# Logarithmic flux peaking in an axial channel

A parallel ion beam that enters a crystal along an axis spreads unevenly over the channel cross-section. For a circular channel of radius $R$, with $r$ measured from the channel centre, transverse statistical equilibrium gives the normalised flux

$$F(r)=\ln\frac{R^2}{r^2},\qquad 0<r\le R .$$

The reaction yield of an impurity therefore depends on where it sits in the channel. This page derives $F$, extends it to a small beam angle, and uses it to turn a boron yield into an interstitial fraction.

## Premises and conventions

1. **Continuum potential.** The atomic strings along $z$ are replaced by a potential energy $U(r)$ that does not depend on $z$. It increases strictly from the channel centre, $r=0$, to the channel edge, $r=R$. The strings, where the potential is highest, are represented by the edge $r=R$.
2. **Parallel, uniform incidence.** Every ion arrives along $z$, and the entry points are spread uniformly over the area $\pi R^2$. Passing the surface changes neither the transverse position nor the transverse momentum.
3. **Conserved transverse energy.** The motion is non-relativistic. Energy loss and scattering that would change the transverse energy are left out.
4. **Statistical equilibrium.** At the depth considered, ions of a given transverse energy are distributed uniformly over their energy shell in the transverse phase space $(x,y,p_x,p_y)$.

The flux $F(r)$ is defined through the points where ions cross a plane at the given depth. If $n(r)$ is the probability per unit area that an incident ion crosses at $r$, then

$$F(r)=\pi R^2\,n(r).$$

A uniform distribution has $n=1/(\pi R^2)$ and hence $F=1$.

## Step 1: the transverse energy is set at entry

For an ion of mass $M$ the Hamiltonian is

$$H=\frac{p_z^2}{2M}+E_\perp,\qquad E_\perp=\frac{p_x^2+p_y^2}{2M}+U(r).$$

Since $U$ does not depend on $z$, $p_z$ is conserved inside the crystal. $H$ is conserved too, so $E_\perp=H-p_z^2/2M$ is conserved.

An ion that enters at radius $q$ has no transverse momentum, by premise 2. Its transverse energy is therefore

$$E_\perp=U(q).$$

## Step 2: equilibrium means a uniform density over the accessible area

By premise 4, the density at a transverse position is proportional to the integral of the energy shell over the transverse momentum $\mathbf p$. Write $K=p^2/2M$, so that $d^2p=2\pi p\,dp=2\pi M\,dK$:

$$\int d^2p\;\delta\!\left(E_\perp-U(r)-\frac{p^2}{2M}\right)
=2\pi M\int_0^\infty dK\;\delta\big(E_\perp-U(r)-K\big)
=2\pi M\,\Theta\big(E_\perp-U(r)\big).$$

Here $\Theta$ is the unit step. Where $U(r)<E_\perp$, the result does not depend on position. This comes from having two transverse dimensions: the area element in momentum space is proportional to $dK$, with no further factor of $K$.

With $E_\perp=U(q)$ and $U$ strictly increasing, the condition $U(r)<U(q)$ is the same as $r<q$. The ion is thus spread uniformly over a disc of radius $q$. Normalising to one ion gives

$$P(r\,|\,q)=\frac{\Theta(q-r)}{\pi q^2}.$$

The shape of $U$ has dropped out. What remains of it is the order of its level curves.

## Step 3: sum over the entry points

Uniform incidence puts a fraction

$$w(q)\,dq=\frac{2\pi q\,dq}{\pi R^2}=\frac{2q}{R^2}\,dq$$

of the ions into the ring between $q$ and $q+dq$. A point at radius $r$ can be reached by ions that entered farther out, $q>r$. Hence

$$n(r)=\int_r^R \frac{2q}{R^2}\,\frac{1}{\pi q^2}\,dq
=\frac{1}{\pi R^2}\int_r^R\frac{2\,dq}{q}
=\frac{1}{\pi R^2}\ln\frac{R^2}{r^2}.$$

Multiplication by $\pi R^2$ gives the result:

$$\boxed{F(r)=\ln\frac{R^2}{r^2}}$$

The centre is reached by ions from every ring, and those that entered near the centre are confined to small discs. The edge $r=R$ has $F=0$.

## Step 4: area averages

The average over a centred disc of radius $\rho\le R$ is

$$\langle F\rangle_\rho=\frac{1}{\rho^2}\int_0^\rho 2r\ln\frac{R^2}{r^2}\,dr .$$

Substitute $t=r^2$, $dt=2r\,dr$. An antiderivative of $\ln(R^2/t)$ is $t\ln(R^2/t)+t$, which tends to zero as $t\to0$. Therefore

$$\langle F\rangle_\rho=1+\ln\frac{R^2}{\rho^2}.$$

For $\rho=R$ this is one: equilibrium redistributes the ions but conserves their number. The flux diverges at the point $r=0$, yet its average over any disc of non-zero radius is finite.

Setting $F(r)=1$ gives $r=R/\sqrt e$. Inside this radius the flux exceeds that of a uniform beam; outside it the flux is lower.

## Why equilibrium has to be a premise

Motion in a perfectly circular potential does not establish premise 4. The force is radial, so angular momentum about the channel axis is conserved. Parallel incidence makes it zero, and each ion oscillates along a straight line through the centre.

The harmonic potential $U\propto r^2$ shows the difference. An ion entering at $q$ follows $|r|=q|\cos\omega t|$. Averaged over a period, its probability of being between $r$ and $r+dr$ is

$$\frac{2}{\pi}\frac{dr}{\sqrt{q^2-r^2}} .$$

Division by the ring area $2\pi r\,dr$ gives the areal density, and the sum over entry points becomes

$$F_{\text{radial}}(r)=\pi R^2\int_r^R\frac{2q}{R^2}\,\frac{dq}{\pi^2 r\sqrt{q^2-r^2}}
=\frac{2}{\pi}\frac{\sqrt{R^2-r^2}}{r}.$$

This also has area average one, but it diverges as $1/r$ instead of logarithmically. Premise 4 therefore contains an additional assumption: perturbations of the circular symmetry have mixed the angular momenta while leaving the distribution of $E_\perp$ unchanged.

Compared with the equilibrium flux $F$, the flux $F_{\text{radial}}$ of purely radial motion in the harmonic potential is higher near the centre and near the edge, and lower in between. Both are plotted against $r/R$ for a parallel beam, from $r/R$ = 0.1 outwards, and both fall to zero at the channel edge.

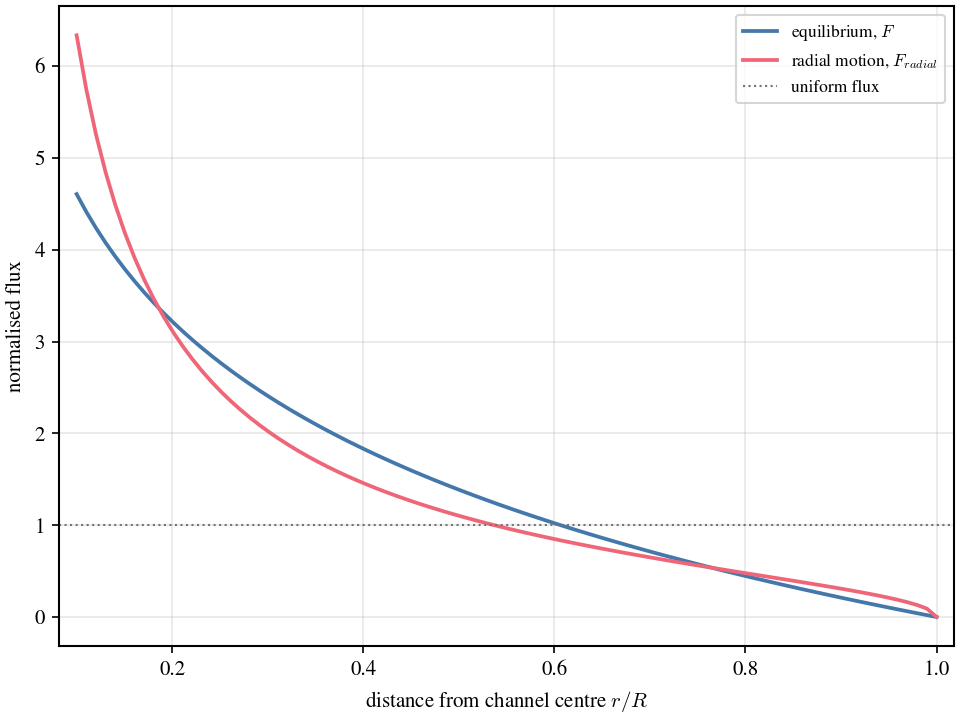

## Step 5: a small angle between beam and axis

Let every ion now enter at an angle $\psi$ to the axis with kinetic energy $E$. Its transverse kinetic energy at entry is $E\sin^2\psi$. To see the effect, take a harmonic model potential with edge height $U_R$,

$$U(r)=U_R\frac{r^2}{R^2},$$

and use the area fractions

$$s=\frac{r^2}{R^2},\qquad u=\frac{q^2}{R^2},\qquad \varepsilon=\frac{E\sin^2\psi}{U_R},\qquad 0<\varepsilon<1 .$$

Uniform incidence makes $u$ uniform between 0 and 1. The transverse energy is $E_\perp=U_R(u+\varepsilon)$, so the accessible fraction of the channel area is

$$a(u)=\min(u+\varepsilon,\,1).$$

The upper bound expresses a model premise: an ion with $E_\perp>U_R$ has the whole channel area at its disposal. Step 2 still applies, and each ion that can reach $s$ contributes $1/a(u)$ to the normalised flux.

For $s\ge\varepsilon$, the contributing ions have $u>s-\varepsilon$:

$$F_\varepsilon(s)=\int_{s-\varepsilon}^{1-\varepsilon}\frac{du}{u+\varepsilon}+\int_{1-\varepsilon}^{1}du=\ln\frac1s+\varepsilon .$$

For $s<\varepsilon$, all ions contribute, and the lower limit is $u=0$:

$$F_\varepsilon(s)=\ln\frac1\varepsilon+\varepsilon .$$

The beam angle thus replaces the central divergence by a plateau. Now average over a centred disc with area fraction $\sigma=\rho^2/R^2$, where $\varepsilon\le\sigma\le1$:

$$\langle F_\varepsilon\rangle_\rho=\frac1\sigma\left[\varepsilon\left(\ln\frac1\varepsilon+\varepsilon\right)+\int_\varepsilon^\sigma\left(\ln\frac1s+\varepsilon\right)ds\right].$$

The integral equals $\sigma\ln(1/\sigma)+\sigma-\varepsilon\ln(1/\varepsilon)-\varepsilon+\varepsilon(\sigma-\varepsilon)$. The terms in $\varepsilon\ln(1/\varepsilon)$ and $\varepsilon^2$ cancel, leaving

$$\langle F_\varepsilon\rangle_\rho=1+\ln\frac1\sigma-\varepsilon\left(\frac1\sigma-1\right).$$

For $\varepsilon\to0$ this returns the result of step 4. For $\sigma=1$ it is one, as conservation of ions requires.

## Step 6: from flux to yield

Let $\chi$ be the reaction yield in the aligned direction divided by the yield in a random direction, for the same number of incident ions. Assume that the random direction gives uniform flux, and that the reaction cross-section at the analysed depth is the same in both measurements. The yield of each impurity atom is then proportional to the flux at its position.

Suppose a fraction $f$ of the impurity atoms is spread uniformly over the central disc of radius $\rho$. The rest is substitutional and sits in the strings, at $s=1$, where $F_\varepsilon(1)=\varepsilon$. Then

$$\chi=f\,\langle F_\varepsilon\rangle_\rho+(1-f)\,\varepsilon
\quad\Longrightarrow\quad
f=\frac{\chi-\varepsilon}{\langle F_\varepsilon\rangle_\rho-\varepsilon}.$$

## Numerical illustration: boron in Si ⟨100⟩ with 700 keV protons

**Channel radius.** Project the diamond structure with cubic cell edge $a$ along ⟨100⟩. The eight atoms of the cell fall on eight different points, which form a square lattice with basis vectors $(a/4,a/4)$ and $(a/4,-a/4)$. Each string therefore occupies an area $a^2/8$. A square lattice has one square centre per lattice point, so each channel has the same area. The circle of equal area has

$$\pi R^2=\frac{a^2}{8},\qquad R=\frac{a}{\sqrt{8\pi}} .$$

An assumed cell edge of 5.4 Å gives $R$ = 1.08 Å.

**Beam.** The protons enter at $\psi$ = 0.0003 rad. With an assumed edge height $U_R$ = 20 eV, the transverse kinetic energy at entry is 0.0630 eV, and $\varepsilon$ = 0.00315.

**Flux at the interstitial boron.** The interstitial atoms are assumed to occupy a central disc of radius $\rho$ = 0.2 Å, so $\sigma$ = 0.0345. This satisfies $\varepsilon<\sigma$, as step 5 requires.

| Quantity | Parallel beam, $\varepsilon=0$ | Beam at angle $\psi$ |
|---|---|---|
| Mean flux over the disc | 4.37 | 4.28 |
| Interstitial fraction $f$ for $\chi$ = 0.60 | 13.7 % | 14.0 % |

The yield $\chi$ = 0.60 is a made-up reading. In this model, the tilted beam gives an interstitial fraction of 14.0 %. Setting the flux to one at the interstitial sites and to zero at the strings would instead give $f=\chi$, or 60 %. That reading is too large by a factor of 4.30, because it counts the concentration of protons at the channel centre as additional interstitial boron.